# Ionicity and cation transference number of independent ion clusters

## Definitions and result

I consider a salt of cations with charge number $z_+>0$ and anions with charge number $z_-<0$ in a neutral solvent. The ions travel in clusters. A cluster of kind $k$ holds $n_{+k}$ cations and $n_{-k}$ anions, so its charge number is

$$z_k=z_+n_{+k}+z_-n_{-k}.$$

A free ion counts as a cluster of one. Kind $k$ has molar concentration $c_k$ and diffusivity $D_k$, and all velocities are taken relative to the solvent. The totals are $c_\pm=\sum_k n_{\pm k}c_k$, and electroneutrality requires $\sum_k z_kc_k=0$.

The transference number $t_+$ is the share of the current carried by cations, in whatever cluster they sit, at uniform composition. The Nernst-Einstein conductivity is built from the self-diffusivities $D_\pm$ of the ions:

$$\kappa_{NE}=\frac{F^2}{RT}\left(z_+^2c_+D_++z_-^2c_-D_-\right).$$

The ionicity is $Y=\kappa/\kappa_{NE}$. I want to show that

$$\kappa=\frac{F^2}{RT}\sum_k z_k^2c_kD_k,\qquad c_\pm D_\pm=\sum_k n_{\pm k}c_kD_k,$$

$$t_+=\frac{z_+\sum_k n_{+k}z_kc_kD_k}{\sum_k z_k^2c_kD_k},\qquad Y=\frac{\sum_k z_k^2c_kD_k}{\sum_k\left(z_+^2n_{+k}+z_-^2n_{-k}\right)c_kD_k}.$$

At least one charged kind must have $c_kD_k>0$, so that no denominator vanishes.

## Route A: drift in a field and spreading of a label

**Velocity of one kind.** I put the solution in a closed vessel with a uniform field $E$ along $x$, so the potential is $-Ex$. For independent clusters the Boltzmann distribution is

$$c_k(x)\propto\exp\left(\frac{z_kFEx}{RT}\right).$$

Detailed balance makes the flux of each kind vanish at equilibrium. With drift velocity $v_k$ this reads

$$0=-D_k\frac{dc_k}{dx}+c_kv_k,$$

and inserting the distribution gives

$$v_k=\frac{D_kz_kFE}{RT}.$$

I now use this velocity in a uniform solution that carries current.

**Conductivity.** A mole of kind $k$ carries charge $z_kF$. The current density is

$$j=F\sum_k z_kc_kv_k=\frac{F^2E}{RT}\sum_k z_k^2c_kD_k.$$

Dividing by $E$ gives $\kappa$. The fluxes are uniform in space, so they do not change the concentrations, and the exchange of ions between clusters stays balanced.

**Transference number.** The same drift moves $n_{+k}$ moles of cations per mole of clusters. The cation part of the current is

$$j_+=z_+F\sum_k n_{+k}c_kv_k=\frac{F^2E}{RT}\,z_+\sum_k n_{+k}z_kc_kD_k.$$

The ratio $j_+/j$ is the stated $t_+$. The anion part has $z_-n_{-k}$ in place of $z_+n_{+k}$. The two factors add to $z_k$, so $t_++t_-=1$.

**Self-diffusion.** I switch off the field and label a fraction $w(x)$ of the cations without changing their properties. All $c_k$ remain uniform. Exchange is taken to be fast enough that the labelled fraction is the same $w(x)$ in every kind. The density of labelled cations in kind $k$ is then $n_{+k}c_kw$, and the labelled flux is

$$J^*=-\sum_k n_{+k}c_kD_k\frac{dw}{dx}.$$

Fick's law for the label is $J^*=-D_+\,d(c_+w)/dx$. Comparison gives $c_+D_+=\sum_k n_{+k}c_kD_k$, and labelling anions gives the companion formula.

I can check the fast-exchange step on two states. Let a labelled cation be free with diffusivity $D_1$ or paired with diffusivity $D_3$. It binds at rate $r_b$ and is released at rate $r_r$. For a label wave of squared wavenumber $Q$, the slow decay rate is

$$\lambda=\frac{S-\sqrt{S^2-4\Delta}}{2},$$

$$S=(D_1+D_3)Q+r_b+r_r,\qquad \Delta=(D_1Q+r_b)(D_3Q+r_r)-r_br_r.$$

For long waves,

$$\lim_{Q\to0}\frac{\lambda}{Q}=\frac{r_rD_1+r_bD_3}{r_b+r_r}.$$

The weights are the equilibrium fractions of free and paired cations, as the general formula demands.

Inserting $D_+$ and $D_-$ into $\kappa_{NE}$ produces the denominator of $Y$. This completes the first derivation.

## Route B: equilibrium fluctuations of the charge displacement

**Starting theorem.** Here I apply no field and use no cluster mobility. I follow the ions in a volume $V$ at equilibrium, with displacements unwrapped across periodic boundaries. Let $\Delta x_i$ be the displacement of ion $i$ along $x$ during a time $t$, and define

$$\Delta M=e\sum_i z_i\Delta x_i,\qquad \Delta M_+=ez_+\sum_{i\in +}\Delta x_i.$$

The Green-Kubo relation for a classical equilibrium system gives the linear response of the cation current to a field:

$$\kappa_+=\frac{1}{Vk_BT}\int_0^\infty\langle J_+(s)J(0)\rangle\,ds,\qquad J=\frac{dM}{dt},\quad J_+=\frac{dM_+}{dt}.$$

Without a magnetic field, time reversal makes this correlation $C(s)$ even in $s$. Stationarity then reduces the double time integral of the two currents to

$$\langle\Delta M_+\Delta M\rangle=2\int_0^t(t-s)\,C(s)\,ds.$$

For correlations that decay fast enough, division by $2t$ leaves $\int_0^\infty C\,ds$ at long times. Hence

$$\kappa_+=\lim_{t\to\infty}\frac{\langle\Delta M_+\Delta M\rangle}{2Vk_BTt},\qquad \kappa=\lim_{t\to\infty}\frac{\langle(\Delta M)^2\rangle}{2Vk_BTt},$$

and $t_+=\kappa_+/\kappa$.

**Independent steps.** I divide $t$ into short intervals $\tau$, each long compared with the decay of velocity correlations. During an interval a cluster $a$ of kind $k$ moves by $\xi_a$, and all its ions move with it. The premises are

$$\langle\xi_a\rangle=0,\qquad \langle\xi_a\xi_b\rangle=2D_k\tau\,\delta_{ab}.$$

The mean step is zero whatever happened before. Products of steps from different intervals therefore average to zero, even when ions have changed partners in between. An exchange event itself is taken to move no ion.

In one interval the charge displacement is $e\sum_a z_a\xi_a$, because the ion charges in a cluster add. The cation part is $ez_+\sum_a n_{+a}\xi_a$. The equilibrium mean number of clusters of kind $k$ is $N_AVc_k$. Summing over the $t/\tau$ intervals gives

$$\langle(\Delta M)^2\rangle=2te^2N_AV\sum_k z_k^2c_kD_k,$$

$$\langle\Delta M_+\Delta M\rangle=2te^2N_AV\,z_+\sum_k n_{+k}z_kc_kD_k.$$

I divide by $2Vk_BTt$ and use $e^2N_A/(k_BT)=F^2/(RT)$. The first line gives $\kappa$, and the ratio of the second to the first gives $t_+$.

**Self part.** One cation makes a step of variance $2D_k\tau$ while it belongs to kind $k$. At equilibrium it belongs to kind $k$ with probability $n_{+k}c_k/c_+$. Its mean-square displacement is therefore

$$\langle(\Delta x_+)^2\rangle=2t\sum_k\frac{n_{+k}c_k}{c_+}D_k=2D_+t.$$

This is the stated self-diffusivity. The same count for anions completes $\kappa_{NE}$ and $Y$.

**A two-interval check of exchange.** Take one cation and one anion with charge numbers $\pm2$. They are free in the first interval, with steps $\pm h_1$ and $\pm h_2$ of random sign. In the second they are paired, with a common step $\pm h_3$. Averaging over the eight sign choices gives

$$\left\langle\left(\frac{\Delta M}{e}\right)^2\right\rangle=4(h_1^2+h_2^2),\qquad \langle(\Delta x_+)^2\rangle=h_1^2+h_3^2.$$

The paired step contributes to self-diffusion and drops out of the conductivity.

**Where the ionicity comes from.** The second route separates each ion's own motion from its motion with its partners. For one cluster,

$$z_k^2-\left(z_+^2n_{+k}+z_-^2n_{-k}\right)=z_+^2n_{+k}(n_{+k}-1)+z_-^2n_{-k}(n_{-k}-1)+2z_+z_-n_{+k}n_{-k}.$$

The right side counts correlations between distinct ions of the cluster. It is zero for a free ion and equals $2z_+z_-<0$ for a pair.

## Copper sulfate with neutral pairs

I apply the result to a model aqueous copper sulfate electrolyte. Its assumed kinds are free $\mathrm{Cu^{2+}}$ (index 1), free $\mathrm{SO_4^{2-}}$ (index 2) and neutral $\mathrm{CuSO_4}$ pairs (index 3). With salt concentration $c$ and paired fraction $\alpha$,

$$c_1=c_2=(1-\alpha)c,\qquad c_3=\alpha c.$$

The general formulas become

$$\kappa=\frac{4F^2c}{RT}(1-\alpha)(D_1+D_2),\qquad t_+=\frac{D_1}{D_1+D_2},$$

$$Y=\frac{(1-\alpha)(D_1+D_2)}{(1-\alpha)(D_1+D_2)+2\alpha D_3}.$$

At fixed diffusivities,

$$\frac{dY}{d\alpha}=-\frac{2D_3(D_1+D_2)}{\left[(1-\alpha)(D_1+D_2)+2\alpha D_3\right]^2}<0.$$

Pairing thus lowers the ionicity and leaves $t_+$ unchanged. Solving for the paired fraction gives

$$\frac{\alpha}{1-\alpha}=\frac{(1-Y)(D_1+D_2)}{2YD_3}.$$

I take $T=$ 298 K and $c=$ 500 mol/m³. The assumed paired fraction is 0.4. The assumed diffusivities are $D_1=$ 7 × 10⁻¹⁰ m²/s, $D_2=$ 10⁻⁹ m²/s and $D_3=$ 6 × 10⁻¹⁰ m²/s. The model then gives:

| Quantity | Value |
|---|---|
| $D_+$ | 6.60 × 10⁻¹⁰ m²/s |
| $D_-$ | 8.40 × 10⁻¹⁰ m²/s |
| $\kappa$ | 7.66 S/m |
| $\kappa_{NE}$ | 11.3 S/m |
| $Y$ | 0.680 |
| $t_+$ | 0.412 |
| $D_+/(D_++D_-)$ | 0.440 |

The last row is the transference number one would assign from self-diffusivities alone. It exceeds $t_+$ here because the neutral pairs enter both self-diffusivities but carry no current.

Compared with the true $t_+$, which stays at 0.412 for every paired fraction, the ratio $D_+/(D_++D_-)$ starts at the same value and rises as $\alpha$ grows, while the ionicity $Y$ falls from 1. All three are plotted against $\alpha$ at fixed $D_1=$ 7 × 10⁻¹⁰ m²/s, $D_2=$ 10⁻⁹ m²/s and $D_3=$ 6 × 10⁻¹⁰ m²/s.

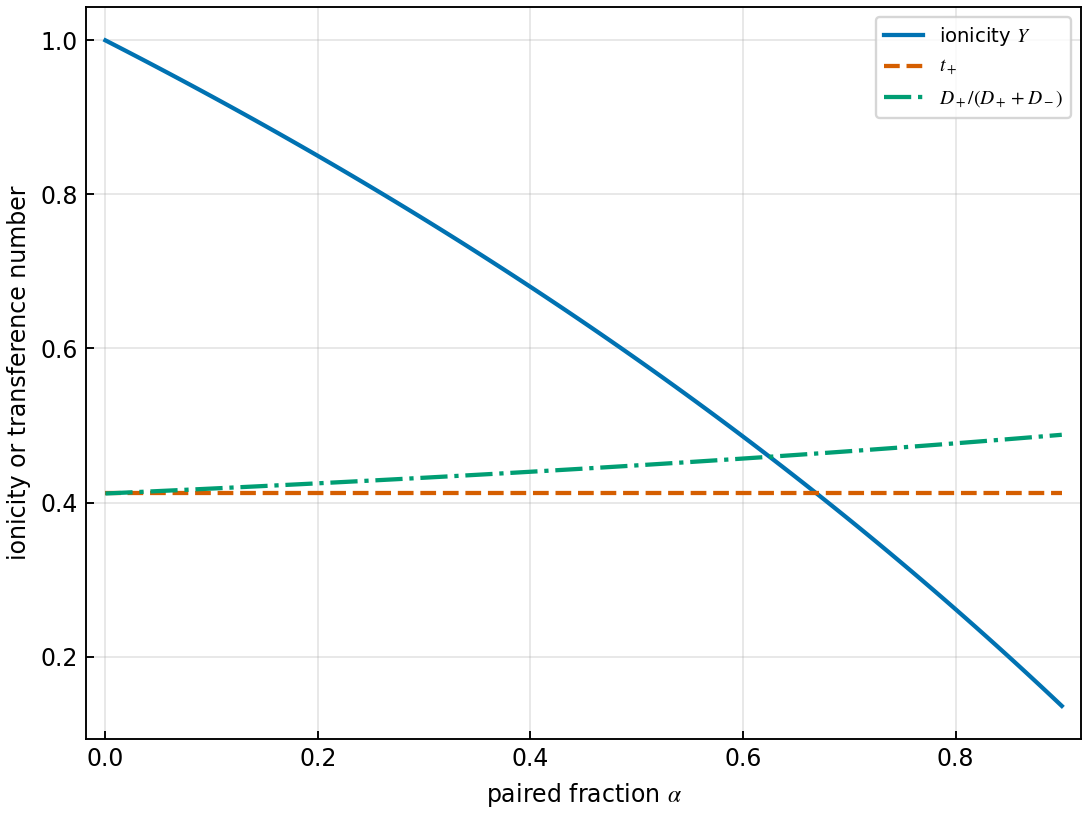

## When the cation transference number is negative

The denominator of $t_+$ is positive, so the numerator fixes the sign. The condition for $t_+<0$ is

$$\sum_{z_k<0}n_{+k}|z_k|c_kD_k>\sum_{z_k>0}n_{+k}z_kc_kD_k.$$

Anionic clusters must drag more cations against the field direction than cationic clusters carry along it. Charge and diffusivity enter this comparison as well as the number of cations.

For a second model solution I assume equal concentrations of free $\mathrm{Cu^{2+}}$ and the aggregate $\mathrm{Cu_2(SO_4)_3^{2-}}$, with aggregate diffusivity $D_4$. The mixture is neutral, and the anionic aggregate holds 2/3 of the cations. The result is

$$t_+=\frac{D_1-2D_4}{D_1+D_4},$$

which is negative for $D_4>D_1/2$.

I keep $D_1$ from above. An assumed $D_4=$ 4 × 10⁻¹⁰ m²/s gives $t_+=$ −0.0909. An assumed slower aggregate with $D_4=$ 3 × 10⁻¹⁰ m²/s gives $t_+=$ 0.100. The sign changes although the share of cations in anionic clusters is the same, so that share alone does not decide it.

## What each route assumes

Both routes assume that clusters move independently, that each kind has one diffusivity, and that an exchange event transports no ion. Both give the linear response at uniform composition, in the solvent frame.

**Route A** also assumes:

- a Boltzmann distribution and detailed balance for each kind, which fix its drift velocity;
- the macroscopic field as the force field on every cluster;
- exchange fast enough to equalize the labelled fraction among kinds.

**Route B** also assumes:

- classical equilibrium dynamics with time-reversal symmetry and no magnetic field, with current correlations that decay fast enough for the Green-Kubo integral;
- cluster steps with zero mean given the past, and no correlation between different clusters;
- self-diffusivity defined by the mean-square displacement averaged over all ions of a species.

Route B needs no fast exchange for this averaged self-diffusivity, because the equilibrium probability of each kind is the same at every time.